Question: In finite-temperature coupled cluster for minimal-basis H₂, what happens to the zero denominators?

H₂ in STO-3G has two real orbitals, g and u, of opposite parity, hence four spin orbitals. I model it with these assumed, rounded integrals (chemists' notation, nuclear repulsion left out):

h_gg = −34 eV, h_uu = −13 eV
J_gg = (gg|gg) = 18.4 eV, J_uu = (uu|uu) = 19 eV
J = (gg|uu) = 18 eV, K = (gu|gu) = 5 eV

The ensemble is grand canonical, with 1/β = 5 eV. I split H = H₀ + V, where H₀ = Σ ε_p c_p†c_p contains the ground-state Hartree–Fock energies ε_g = h_gg + J_gg and ε_u = h_uu + G, with G = 2J − K. The chemical potential μ is fixed midway between them.

Every spin orbital is partly occupied, so an excitation can cost zero energy. How do the coupled-cluster equations for the grand potential Ω arise, and what do they give here at second order?

Answer:

1. The coupled-cluster equations

Let n_p = 1/(1 + e^(β(ε_p−μ))). The partition function Z₀ of H₀ gives Ω₀ = −(1/β) ln Z₀ = (1/β) Σ ln(1−n_p). Assign to each spin orbital two fermion operators, x_p for a particle and y_p for a hole, both annihilating a vacuum |0⟩, and put

c_p = √(1−n_p) x_p + √n_p y_p†,
L = Σ (ε_p−μ)(x_p†x_p − y_p†y_p).

The vacuum contractions ⟨c_p†c_p⟩ = n_p and ⟨c_p c_p†⟩ = 1−n_p equal the thermal ones, and L gives c_p the same imaginary-time dependence as H₀ − μN does. By Wick's theorem the two Dyson series agree term by term, so

Z/Z₀ = ⟨0|e^(−β(L+V))|0⟩.

L + V conserves the number of particles minus holes. It is also Hermitian, so e^(−τ(L+V))|0⟩ has a positive vacuum component. We can therefore write

e^(−τ(L+V))|0⟩ = e^(t₀+T)|0⟩, T = Σ t_ν(τ) X_ν.

The X_ν are the distinct, mutually commuting excitations x_a†y_i†, x_a†x_b†y_j†y_i†, …, with every index running over all spin orbitals. They obey [L, X_ν] = D_ν X_ν, where D = ε_a − ε_i for singles and D = ε_a + ε_b − ε_i − ε_j for doubles.

Differentiate in τ, multiply by e^(−t₀−T), and project on ⟨0| and ⟨ν| = ⟨0|X_ν†:

dt₀/dτ = −⟨0|V e^T|0⟩,
dt_ν/dτ = −D_ν t_ν − ⟨ν|e^(−T) V e^T|0⟩.

Define s_ν = √w_ν t_ν, where the weight w_ν has a factor n_i for each hole and 1−n_a for each particle. Since Ω = Ω₀ − t₀(β)/β,

Ω = Ω₀ + Ω₁ + (1/β) ∫ E[s(τ)] dτ, with τ from 0 to β,
ds_ν/dτ = −(D_ν s_ν + S_ν[s]), s_ν(0) = 0,
S_ν[s] = √w_ν ⟨ν|e^(−T) V e^T|0⟩.

With ⟨pq||rs⟩ = (pr|qs) − (ps|qr), normal ordering V gives

Ω₁ = Σ (h_pp−ε_p) n_p + ½ Σ ⟨pq||pq⟩ n_p n_q,
f_pq = h_pq − ε_p δ_pq + Σ_r ⟨pr||qr⟩ n_r,
E[s] = Σ f_ia s_i^a + ¼ Σ ⟨ij||ab⟩ (s_ij^ab + 2 s_i^a s_j^b).

2. The second-order limit

To first order in V, S = wv, with v = f_ai for singles and v = ⟨ab||ij⟩ for doubles. Then

s(τ) = −wv (1 − e^(−Dτ))/D.

The product of singles enters E at third order. Averaging the linear terms over τ gives

Ω₂ = −Σ |f_ia|² n_i(1−n_a) B(D) − ¼ Σ |⟨ij||ab⟩|² n_i n_j (1−n_a)(1−n_b) B(D),

B(D) = 1/D − (1 − e^(−βD))/(βD²) = β/2 − β²D/6 + …

Your zero denominators thus give finite terms. At D = 0 the amplitude is s = −wvτ, whose average reproduces B(0) = β/2.

The reverse of an excitation has energy −D and weight w e^(−βD). The two combine through

B(D) + e^(−βD) B(−D) = (1 − e^(−βD))/D.

3. Numbers for the model

Here ε_g = −15.6 eV, ε_u = 18 eV, Δ = ε_u − ε_g = 33.6 eV, μ = 1.20 eV and β = 0.200 eV⁻¹. The occupations are n ≡ n_g = 0.9664 and m ≡ n_u = 1 − n = 0.03357. Hence

Ω₀ = (2/β) ln(nm) = -34.283 eV,
Ω₁ = −2nJ_gg − 2mG + n²J_gg + m²J_uu + 2nmG = -18.428 eV.

Singles. Parity and spin make f diagonal, so D = 0. With f_gg = m(G − J_gg) = 0.423 eV and f_uu = m(J_uu − G) = −0.403 eV, they contribute

−βnm(f_gg² + f_uu²) = -0.0022 eV.

Doubles with D = ±2Δ. The excitation g² → u² and its reverse have matrix element K and weights n⁴ and m⁴. They contribute

−K²(n⁴ − m⁴)/(2Δ) = −(5 eV)² × 0.8723/(67.2 eV) = -0.3245 eV.

Doubles with D = 0. Each has weight n²m². The six spin-orbital pairs scatter into themselves with elements J_gg, J_uu, J − K (twice) and J (twice). The two opposite-spin gu pairs also scatter into each other with magnitude K. The squares sum to

W = J_gg² + J_uu² + 2(J−K)² + 2J² + 2K² = 1736 eV²,

and the contribution is

−(β/2) n²m² W = −(0.100 eV⁻¹) × 0.001053 × 1736 eV² = -0.1827 eV.

Adding the three parts gives

Ω₂ = -0.5094 eV, Ω₀ + Ω₁ + Ω₂ = -53.220 eV.

4. Check against the spectrum

The 16 levels of H, by electron number, are:

N = 0: 0.
N = 1: h_gg and h_uu, twice each.
N = 2: h_gg + h_uu + J − K three times, h_gg + h_uu + J + K once, and the eigenvalues of the 2×2 matrix with diagonal 2h_gg + J_gg, 2h_uu + J_uu and off-diagonal K.
N = 3: 2h_gg + h_uu + J_gg + G and h_gg + 2h_uu + J_uu + G, twice each.
N = 4: 2h_gg + 2h_uu + J_gg + J_uu + 2G.

For H₀ + λV, replace h_pp by ε_p + λ(h_pp − ε_p) and multiply the two-electron integrals by λ. Summing e^(−β(level−μN)) gives Z(λ). The λ² coefficient of −(1/β) ln Z(λ) is -0.5094 eV, equal to Ω₂. At λ = 1 the sum gives Ω = -53.691 eV, so second order supplies 52% of Ω − Ω₀ − Ω₁ in this model.

As β → ∞, m falls as e^(−βΔ/2), so βm → 0 and both D = 0 contributions vanish. Ω₂ then tends to the ground-state second-order Møller–Plesset energy, −K²/(2Δ) = -0.3720 eV.

The dip in the curve for the D = 0 doubles has a finite depth: these terms vanish on cooling, leaving Ω₂ at the Møller–Plesset value, but become its largest part a little above the 1/β = 5 eV used here. The plot shows the three parts of Ω₂ and their sum against 1/β, with the integrals and μ held fixed, together with the exact Ω − Ω₀ − Ω₁ from the spectrum.

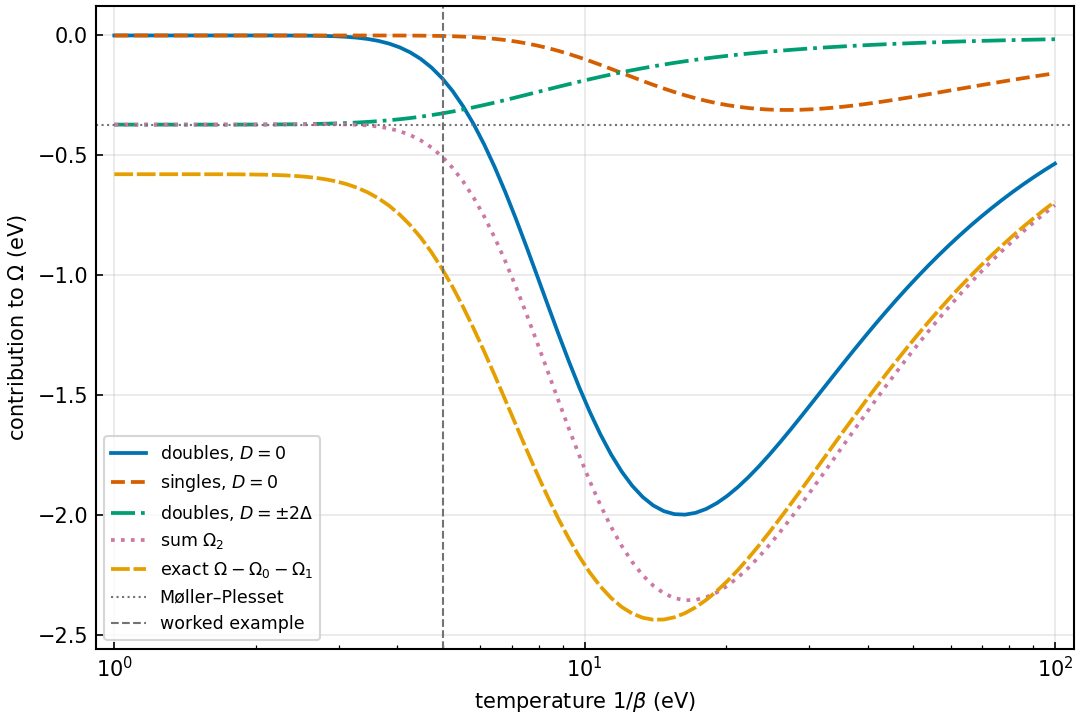

